\section*{Sphere on an inert plane and particle-impact signals}

\subsection*{Statement}

A sphere of radius $r$ touches an infinite inert plane and is surrounded, on its side of the plane, by a quiescent solution. The sphere surface holds a dissolved species at a concentration that differs by $c$ from the bulk value. The species has the constant diffusion coefficient $D$, moves by diffusion and does not react at the plane. If $n$ electrons accompany each entity that crosses the surface, the steady current has the magnitude
\begin{equation}
I=4\pi\ln 2\;nFDcr ,
\label{current}
\end{equation}
where $F$ is the Faraday constant.

For a dissolving metal particle, $c=c_s$ is the concentration of dissolved metal at the surface, the bulk concentration is zero, and the anodic current is counted as positive. Let $\rho$ be the density of the metal, $M$ its molar mass and $r_0$ the initial radius. If the particle remains a sphere that touches the plane, and if the concentration field is at each moment the steady field for the current radius, complete dissolution takes the time
\begin{equation}
t_d=\frac{\rho r_0^2}{2\ln 2\;M D c_s}
\label{time}
\end{equation}
and passes the charge
\begin{equation}
Q=\frac{4\pi\rho\,nF r_0^3}{3M}.
\label{charge}
\end{equation}
During dissolution the radius and the current obey
\begin{equation}
\frac{r(t)}{r_0}=\frac{I(t)}{I_0}=\sqrt{1-\frac{t}{t_d}},\qquad
I_0=4\pi\ln 2\;nFDc_sr_0 .
\label{transient}
\end{equation}

Particles reach the plane at an inlaid disc electrode of radius $a$, which is coplanar with an infinite insulator. With the particle diffusion coefficient $D_p$ and the bulk particle concentration $c_p$, in moles of particles per volume, the mean steady impact frequency is
\begin{equation}
f=4D_pc_p\,a\,N_A .
\label{frequency}
\end{equation}
Here $N_A$ is the Avogadro constant. Each particle is treated as a point during its approach and is removed from the particle population at its first contact with the disc. The insulator reflects particles. For the subsequent dissolution, disc and insulator together form the inert plane of equation \eqref{current}: neither consumes dissolved metal.

\subsection*{Use of the result}

The factor $4\pi\ln2$ equals 8.71. A sphere far from any wall has the steady field $c_sr/R$ at distance $R$ from its centre and therefore the factor $4\pi$. The plane thus multiplies the current by $\ln2$ and, under the same dissolution premises, the dissolution time by $1/\ln2$, which is 1.44.

At fixed material parameters, doubling the initial radius doubles $I_0$, multiplies $t_d$ by four and multiplies $Q$ by eight. Equation \eqref{transient} gives half the initial current at $t=3t_d/4$. The remaining amount is then one eighth of the initial amount, so that seven eighths of the charge has passed.

A transient with measured $Q$ and $t_d$ gives first the radius and then the product of diffusion coefficient and surface concentration:
\begin{equation}
r_0=\left(\frac{3MQ}{4\pi\rho nF}\right)^{1/3},\qquad
Dc_s=\frac{\rho r_0^2}{2\ln2\;Mt_d}.
\label{inverse}
\end{equation}
The three quantities of one transient are linked by $Q=2I_0t_d/3$, a relation from which all material parameters have dropped out.

\paragraph{Worked example.} A model particle of a wiring metal dissolves in acid. It has the atomic mass of copper, 63.55 amu, and a radius of 20 nm. The density of 9 g\,cm$^{-3}$, the transfer of 2 electrons per atom, the ion diffusion coefficient of 10⁻⁹ m$^2$\,s$^{-1}$ and the surface concentration of 100 mol\,m$^{-3}$ are assumed. The particle diffusion coefficient is assumed to be 10⁻¹¹ m$^2$\,s$^{-1}$. The disc radius is 5 $\mu$m and the particle concentration is 10⁻⁸ mol\,m$^{-3}$.

The molar mass is $N_A$ times the atomic mass. Equations \eqref{current} to \eqref{frequency} then give for this model
\begin{itemize}
\item an initial current $I_0$ of 3.36 nA;
\item a dissolution time $t_d$ of 0.409 ms;
\item a charge $Q$ of 0.916 pC per particle;
\item an impact frequency $f$ of 1.20 s$^{-1}$.
\end{itemize}
The mean current of many impacts is $fQ$, or 1.10 pA. If the arrivals form a Poisson process, the probability that the next particle arrives before the present one has dissolved is $1-\exp(-ft_d)$, or 0.0492 percent.

The plane multiplies the initial current by $\ln2$ and the dissolution time by $1/\ln2$, which the figure illustrates with the transients of the model particle touching the plane and far from any wall, both for $r_0$ = 20 nm, $D$ = 10⁻⁹ m$^2$\,s$^{-1}$ and $c_s$ = 100 mol\,m$^{-3}$. At the plane the current starts at 3.36 nA instead of 4.85 nA, but it lasts 0.409 ms instead of 0.283 ms. The two curves cross and enclose the same area, the charge $Q$.

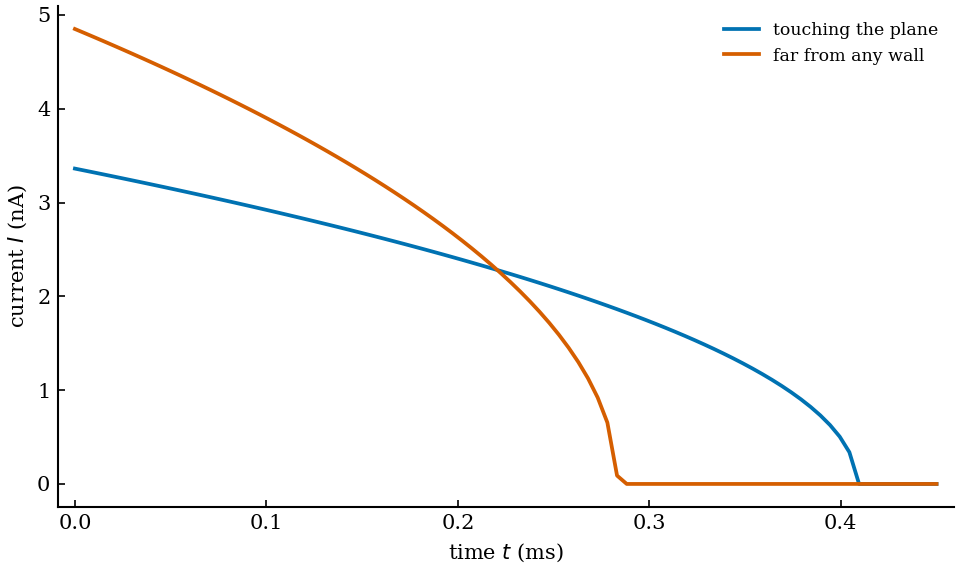

\subsection*{First derivation: image sources and spheroidal coordinates}

\paragraph{Reflection.} Put the contact point at the origin and the plane at $z=0$, with the sphere centred at $z=r$. Write the concentration as $c_su$. In the solution $u$ satisfies Laplace's equation, equals 1 on the sphere and vanishes at infinity, while $\partial u/\partial z=0$ on the plane. Even reflection, $u(p,-z)=u(p,z)$, removes the plane. Here $p$ is the distance from the $z$ axis. The reflected problem has two touching spheres, both at $u=1$, in unbounded solution.

Far away $u\to K/R$, where $R$ is the distance from the origin. The flow from the real sphere passes through a large hemisphere, because none crosses the plane. Its molar rate is
\begin{equation}
J=2\pi R^2Dc_s\frac{K}{R^2}=2\pi Dc_sK .
\label{far}
\end{equation}
It remains to find $K$.

\paragraph{Image sequence.} A point source of strength $q$ contributes $q/d$ to $u$ at distance $d$. A source $q_1=r$ at the centre of each sphere gives $u=1$ on its own surface but disturbs the other. A source $q$ at distance $d$ from the centre of a sphere is cancelled on that surface by an image $-qr/d$ at distance $r^2/d$ from the centre, on the line to the source.

The resulting sources in the upper and lower spheres are
\begin{equation}
q_k=(-1)^{k+1}\frac{r}{k}\quad\hbox{at}\quad z=\pm\frac{r}{k},
\qquad k=1,2,3,\ldots
\label{images}
\end{equation}
This follows by induction. The first pair has the stated strength and position. The lower source $k$ lies at distance $r(k+1)/k$ from the upper centre. Its image has strength $-q_kk/(k+1)=q_{k+1}$ and lies at
\begin{equation}
z=r-\frac{rk}{k+1}=\frac{r}{k+1}.
\end{equation}
The same step with upper and lower exchanged completes the induction.

\paragraph{Convergence.} Let $u_N$ be the field of the first $N$ pairs. On the upper sphere all contributions except $u=1$ cancel, apart from that of the last lower source. Thus $u_N=1+e_N$ there, with
\begin{equation}
e_N=\frac{q_N}{|\mathbf x+(r/N)\hat{\mathbf z}|},\qquad |e_N|\le1 .
\end{equation}
The bound holds because the denominator is at least $r/N$ when $z\ge0$. At each surface point other than the contact point, $e_N\to0$ as $N\to\infty$. The lower sphere behaves in the same way by symmetry.

Let $\nu$ denote the normal pointing into the solution. Both $u$ and $u_N$ are harmonic in the solution and decay as $1/R$, so Green's second identity over both surfaces gives
\begin{equation}
4\pi K_N=4\pi K+\oint e_N\left(-\frac{\partial u}{\partial\nu}\right)dS,
\qquad K_N=2\sum_{k=1}^{N}q_k .
\label{green}
\end{equation}
The bracket is nonnegative, since $u$ has its maximum on the surfaces, and its integral is the finite number $4\pi K$. Dominated convergence makes the last integral vanish in the limit. Hence
\begin{equation}
K=2r\sum_{k=1}^{\infty}\frac{(-1)^{k+1}}{k}=2r\ln2 .
\label{K}
\end{equation}
Equation \eqref{far} becomes $J=4\pi\ln2\,Dc_sr$, and multiplication by $nF$ gives equation \eqref{current}. For a species consumed at the sphere, the concentration deficit satisfies the same problem, with the direction of flow reversed.

\paragraph{Shrinking radius.} The sphere contains $4\pi\rho r^3/(3M)$ moles of metal. Its loss rate equals $J$:
\begin{equation}
-\frac{4\pi\rho r^2}{M}\frac{dr}{dt}=4\pi\ln2\,Dc_sr,
\qquad
r\frac{dr}{dt}=-\frac{\ln2\,MDc_s}{\rho}.
\label{radius}
\end{equation}
Integration from $r_0$ gives
\begin{equation}
r^2=r_0^2-\frac{2\ln2\,MDc_s}{\rho}\,t .
\end{equation}
Setting $r=0$ yields equation \eqref{time}. Division by $r_0^2$ yields equation \eqref{transient}, because $I$ is proportional to $r$. The charge is the area under the transient,
\begin{equation}
Q=I_0\int_0^{t_d}\sqrt{1-\frac{t}{t_d}}\,dt=\frac23I_0t_d .
\end{equation}
Insertion of $I_0$ and $t_d$ cancels $\ln2$, $D$ and $c_s$ and leaves equation \eqref{charge}.

\paragraph{Impacts on the disc.} Put the disc centre at the origin and write the particle concentration as $c_p(1-w)$. Then $w=1$ on the disc, $w\to0$ at infinity and $\partial w/\partial z=0$ on the insulator. Oblate spheroidal coordinates $\lambda\ge0$ and $0\le\mu\le1$ are defined by
\begin{equation}
p=a\sqrt{(1+\lambda^2)(1-\mu^2)},\qquad z=a\lambda\mu .
\end{equation}
The disc is $\lambda=0$ and the insulator is $\mu=0$. Laplace's equation reads
\begin{equation}
\frac{\partial}{\partial\lambda}\left[(1+\lambda^2)\frac{\partial w}{\partial\lambda}\right]
+\frac{\partial}{\partial\mu}\left[(1-\mu^2)\frac{\partial w}{\partial\mu}\right]=0 .
\end{equation}
A solution that depends on $\lambda$ alone meets the condition on the insulator. With the values at the disc and at infinity it is
\begin{equation}
w=1-\frac2\pi\arctan\lambda .
\label{spheroid}
\end{equation}
Far away $\lambda\to R/a$ and $w\to2a/(\pi R)$. The molar flow of particles through a large hemisphere towards the disc is therefore
\begin{equation}
2\pi R^2D_pc_p\frac{2a}{\pi R^2}=4D_pc_pa .
\end{equation}
Multiplication by $N_A$ converts moles of particles to particles and gives equation \eqref{frequency}.

\subsection*{Second derivation: inversion and Hankel transforms}

\paragraph{From touching spheres to a slab.} Start again from the reflected problem for $u$, but use no image sources. Inversion about the contact point,
\begin{equation}
\mathbf X=\frac{2r\,\mathbf x}{|\mathbf x|^2},\qquad |\mathbf X|=\frac{2r}{|\mathbf x|},
\label{inversion}
\end{equation}
introduces dimensionless coordinates with height $Z$ and axial distance $P$. The spheres satisfy $|\mathbf x|^2=\pm2rz$, so they become the planes $Z=\pm1$. The solution outside them becomes the slab $|Z|<1$. Infinity goes to $\mathbf X=0$, and the contact point goes to infinity.

By Kelvin's theorem $v=u/|\mathbf X|$ is harmonic in the slab except possibly at its origin. Since $u\to K/|\mathbf x|=K|\mathbf X|/(2r)$ there, $v$ is bounded, the singularity is removable and
\begin{equation}
v(0)=\frac{K}{2r}.
\label{vzero}
\end{equation}
On both planes $u=1$ gives $v=(1+P^2)^{-1/2}$.

\paragraph{Solution in the slab.} For $b>0$ the Lipschitz integral is
\begin{equation}
\int_0^\infty e^{-sb}J_0(sP)\,ds=\frac1{\sqrt{b^2+P^2}} ,
\label{lipschitz}
\end{equation}
where $J_0$ is the Bessel function of order zero. With $b=1$ it represents the boundary value. Each factor $J_0(sP)\cosh(sZ)$ is harmonic and even in $Z$. The required field is therefore
\begin{equation}
v(P,Z)=\int_0^\infty e^{-s}\,\frac{\cosh(sZ)}{\cosh s}\,J_0(sP)\,ds .
\label{slab}
\end{equation}
It is unique among bounded fields. The difference of two such fields vanishes on both planes. Repeated odd reflection extends it to a bounded harmonic function in all space, which is constant by Liouville's theorem and hence zero.

At the origin
\begin{equation}
v(0)=\int_0^\infty\frac{2e^{-2s}}{1+e^{-2s}}\,ds
=\left[-\ln(1+e^{-2s})\right]_0^\infty=\ln2 .
\end{equation}
Equation \eqref{vzero} gives $K=2r\ln2$. The flow through a large hemisphere in the real solution is $2\pi Dc_sK=4\pi\ln2\,Dc_sr$. Multiplication by $nF$ proves equation \eqref{current} again.

\paragraph{Balance of amount.} Let $m$ be the amount of metal left, in moles, and $m_0=4\pi\rho r_0^3/(3M)$ its initial value. Since $r=[3Mm/(4\pi\rho)]^{1/3}$, the loss rate is
\begin{equation}
\frac{dm}{dt}=-\kappa m^{1/3},\qquad
\kappa=4\pi\ln2\,Dc_s\left(\frac{3M}{4\pi\rho}\right)^{1/3}.
\label{amount}
\end{equation}
Separation of variables gives the time to reach $m=0$:
\begin{equation}
t_d=\frac1\kappa\int_0^{m_0}m^{-1/3}\,dm=\frac{3m_0^{2/3}}{2\kappa}
=\frac{3m_0}{2\,(4\pi\ln2\,Dc_sr_0)} .
\end{equation}
Insertion of $m_0$ produces equation \eqref{time}. Integration to a later time $t<t_d$ gives $m^{2/3}=m_0^{2/3}(1-t/t_d)$. Since $r$ is proportional to $m^{1/3}$, equation \eqref{transient} follows. Faraday's law gives $Q=nFm_0$, which is equation \eqref{charge}, without an integration over the transient.

\paragraph{Disc by Hankel transform.} In the half-space above the disc, take
\begin{equation}
w(p,z)=\frac2\pi\int_0^\infty\frac{\sin(sa)}{s}\,J_0(sp)\,e^{-sz}\,ds .
\label{hankel}
\end{equation}
The integrand is harmonic for each $s$ and the field decays at infinity. To check the boundary values, continue equation \eqref{lipschitz} to $b\to0^+-i\alpha$ with $\alpha>0$, and write $p$ for $P$. The real and imaginary parts are
\begin{equation}
\int_0^\infty\cos(s\alpha)J_0(sp)\,ds=
\left\{\begin{array}{ll}(p^2-\alpha^2)^{-1/2},&\alpha<p\\0,&\alpha>p\end{array}\right.
\end{equation}
and
\begin{equation}
\int_0^\infty\sin(s\alpha)J_0(sp)\,ds=
\left\{\begin{array}{ll}0,&\alpha<p\\(\alpha^2-p^2)^{-1/2},&\alpha>p.\end{array}\right.
\label{sine}
\end{equation}
Integrate the cosine formula over $\alpha$ from 0 to $a$. For $p<a$ the result is
\begin{equation}
\int_0^\infty\frac{\sin(sa)}{s}J_0(sp)\,ds
=\int_0^p\frac{d\alpha}{\sqrt{p^2-\alpha^2}}=\frac\pi2 ,
\end{equation}
so that $w=1$ on the disc. Equation \eqref{sine} with $\alpha=a$ shows that $\partial w/\partial z=0$ on the insulator, where $p>a$. On the disc it gives the particle flux density
\begin{equation}
-D_pc_p\frac{\partial w}{\partial z}\bigg|_{z=0}
=\frac{2D_pc_p}{\pi\sqrt{a^2-p^2}} .
\end{equation}
Integration over the disc yields
\begin{equation}
\int_0^a\frac{2D_pc_p}{\pi\sqrt{a^2-p^2}}\,2\pi p\,dp=4D_pc_pa ,
\end{equation}
and the factor $N_A$ again gives equation \eqref{frequency}.

\subsection*{What each route assumes}

\paragraph{Common premises.} Both routes use constant diffusion coefficients, no convection, no migration of the diffusing species, an infinite reflecting plane and a uniform concentration on the sphere. Both impact calculations use a steady particle field, independent point particles and removal at first contact. Both dissolution calculations use a constant $c_s$, a steady ion field at each radius and a sphere that keeps touching the plane.

The diffusion time $r_0^2/D$ and the dissolution time are related by
\begin{equation}
\frac{r_0^2}{Dt_d}=\frac{2\ln2\,Mc_s}{\rho} .
\end{equation}
The steady-field premise is used here for a small value of this ratio. In the model example it is 9.79 × 10⁻⁴.

The shape is a separate premise. The difference $u_N-u$ has the boundary values $e_N$. It tends to zero in the solution by dominated convergence with harmonic measure, so the image series represents $u$. At the top of the sphere, $p=0$ and $z=2r$, its derivative is
\begin{equation}
-r\frac{\partial u}{\partial z}
=\sum_{k=1}^{\infty}(-1)^{k+1}\left[\frac{k}{(2k-1)^2}+\frac{k}{(2k+1)^2}\right]=G,
\end{equation}
where partial fractions reduce the sum to
\begin{equation}
G=\sum_{j=0}^{\infty}\frac{(-1)^j}{(2j+1)^2}=\int_0^1\frac{\arctan s}{s}\,ds .
\end{equation}
Its value is 0.916. Local dissolution of a particle at rest lowers the top at the rate $GMDc_s/(\rho r)$. A shrinking sphere with a fixed contact point needs the rate $2|dr/dt|=2\ln2\,MDc_s/(\rho r)$, which is larger. Local dissolution alone therefore does not preserve the assumed shape. Equation \eqref{time} holds for the prescribed sphere, whereas equation \eqref{charge} follows from the initial amount and complete dissolution with $n$ electrons per atom.

\paragraph{First route.} The image argument assumes equal spheres at equal concentration and uses a bounded remainder to justify the conditionally convergent sum. Its charge calculation uses the full current transient. Its disc calculation uses a circular disc, for which spheroidal coordinates match both parts of the boundary.

\paragraph{Second route.} The inversion assumes contact at one point, which turns both spheres into parallel planes. It uses boundedness of the transformed field to select the solution, and no image sum. Its charge calculation uses Faraday's law and the initial amount instead of the transient. Its disc calculation uses the axial symmetry of the field and the continuation of the Lipschitz integral.